\section*{Arsenic--vacancy pairs: how well do $N$ trajectories fix $D$?}

I follow $N$ independent pair trajectories in silicon for a time $t$ each and form
\begin{equation}
\hat D=\frac{1}{2dtN}\sum_{i=1}^{N}R_i^2 .
\end{equation}
My model pair stays bound and jumps at Poisson rate $\Gamma$. Every jump has length $a$. With probability $p<1$ it reverses the previous jump; otherwise its direction is drawn afresh, with zero mean and $\langle s_\alpha s_\beta\rangle=a^2\delta_{\alpha\beta}/d$. The first direction is fresh.

\subsection*{Dimensional analysis}

The error of $\hat D$ relative to the long-time $D$ is dimensionless. Of $a,\Gamma,t$ I can form one dimensionless group, $\nu=\Gamma t$, the mean number of jumps per trajectory. So $a$ drops out, and the relative standard error $\varepsilon$ depends on $N,d,\nu,p$. Independence of the trajectories gives $\varepsilon=\sqrt{g(d,\nu,p)/N}$.

\subsection*{Gaussian limit and the role of $N$}

For isotropic Gaussian displacements each component has variance $2Dt$. Then $\sum_i R_i^2/(2Dt)$ is chi-square distributed with $dN$ degrees of freedom, mean $dN$ and variance $2dN$, so
\begin{equation}
\varepsilon_G=\sqrt{\frac{2}{dN}} .
\end{equation}
Here $t$ has cancelled. The formula holds down to $N=1$, but the shape of the distribution changes: its third central moment is $8dN$, so its skewness is $\sqrt{8/(dN)}=2\varepsilon_G$. I put the crossover to a nearly symmetric error bar at unit skewness, $dN=8$.

\subsection*{Short and long trajectories, $p=0$}

For $n$ independent jumps, $R^2=na^2+2\sum_{i<j}\mathbf s_i\cdot\mathbf s_j$. Since $\langle(\mathbf s_i\cdot\mathbf s_j)^2\rangle=a^4/d$ and different pairs are uncorrelated,
\begin{equation}
\langle R^4\rangle_n=a^4\left[n^2+\frac{2n(n-1)}{d}\right].
\end{equation}
I average over the Poisson number $n$, with $\langle n^2\rangle=\nu^2+\nu$ and $\langle n(n-1)\rangle=\nu^2$, and divide the variance by $\langle R^2\rangle^2=\nu^2a^4$:
\begin{equation}
\varepsilon^2=\frac1N\left(\frac2d+\frac1\nu\right).
\end{equation}
The two regimes are
\begin{equation}
\varepsilon\simeq\sqrt{\frac{2}{dN}}\left(1+\frac{d}{4\nu}\right)\ (\nu\gg d),\qquad
\varepsilon\simeq\frac{1}{\sqrt{N\nu}}\left(1+\frac{\nu}{d}\right)\ (\nu\ll d).
\end{equation}
The terms are equal at $\nu_\times=d/2$. The second form is also the large-$d$ limit at fixed $\nu$; its leading term is the error of a Poisson count with mean $N\nu$.

\subsection*{Reversals add a bias}

For $p>0$, $\langle\mathbf s_i\cdot\mathbf s_{i+k}\rangle=a^2(-p)^k$. Summing over jump pairs and averaging over $n$, I get
\begin{equation}
D=\frac{1-p}{1+p}\,\frac{\Gamma a^2}{2d},\qquad
b=\frac{\langle\hat D\rangle}{D}-1=\frac{2p\left[1-e^{-(1+p)\nu}\right]}{(1-p^2)\,\nu}.
\end{equation}
For short trajectories $b\simeq\frac{2p}{1-p}\left[1-\frac{(1+p)\nu}{2}\right]$. For long ones $b\simeq\beta/\nu$ with $\beta=2p/(1-p^2)$. These leading forms cross at $\nu=1/(1+p)$. In $p$ itself, $\beta\simeq2p(1+p^2)$ for rare reversals and $\beta\simeq\frac{1}{1-p}\left[1-\frac{1-p}{2}\right]$ for $p\to1$.

As $\nu\to\infty$ at fixed $p<1$, the central limit theorem restores $\varepsilon_G$. Bias and noise are then equal at
\begin{equation}
N_\times=\frac{2\nu^2}{d\beta^2}.
\end{equation}
Beyond $N_\times$, longer trajectories are needed to reduce the larger error.

\subsection*{Fixed budget}

I fix the mean total number of jumps $M=N\nu$. In the leading long-trajectory forms the relative mean square error is
\begin{equation}
\frac{2\nu}{dM}+\frac{\beta^2}{\nu^2},\qquad
\nu_{\rm opt}=(d\beta^2M)^{1/3}.
\end{equation}
At the minimum the root mean square error is $\sqrt3\,\beta/\nu_{\rm opt}\propto M^{-1/3}$.

\subsection*{Numbers}

I take $d=3$, $T=$ 1300 K, $t=$ 10⁻⁶ s and $N=$ 200. The assumed model parameters are $a=$ 0.4 nm, $p=$ 0.3, and $\Gamma=k_0e^{-E/k_BT}$ with $k_0=$ 10¹³ s$^{-1}$ and $E=$ 1.2 eV. The results belong to this model.

\begin{itemize}
\item Jumps per trajectory: $\nu=$ 223; diffusivity: $D=$ 3.20 × 10⁻⁸ cm$^2$/s.
\item Noise: $\varepsilon_G=$ 5.77 \%; bias: $b=$ 0.296 \%. Noise dominates, and the two meet at $N_\times=$ 7.61 × 10⁴.
\item For $p=0$, the crossover $\nu=d/2$ at this $t$ lies at $T_\times=E/[k_B\ln(2k_0t/d)]=$ 886 K. Below it the jump-count term is the larger one.
\item At the same $M$, the optimum is $\nu_{\rm opt}=$ 38.7, or $t=$ 1.74 × 10⁻⁷ s and $N\simeq$ 1150. The leading forms put the total error at 2.95 \%, against 5.78 \% for my present run.
\end{itemize}

So I cut the trajectories shorter and run more of them.

The plot below shows the leading long-trajectory forms of the noise, the bias and the total root mean square error against $\nu$, with $d=3$, $p=$ 0.3 and the budget $M=$ 4.46 × 10⁴ jumps held fixed. As $\nu$ grows the bias falls and the noise rises, which puts the minimum of the total at $\nu_{\rm opt}=$ 38.7. My present run, at $\nu=$ 223, lies well to the right of it, where the total error is almost all noise.

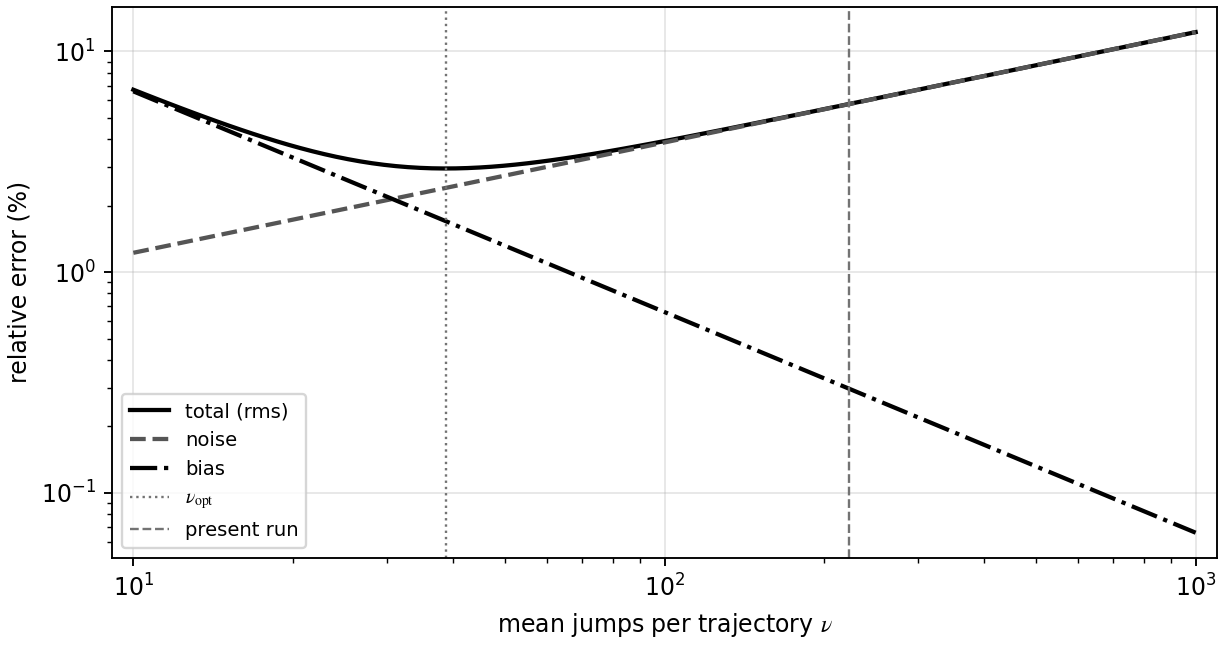

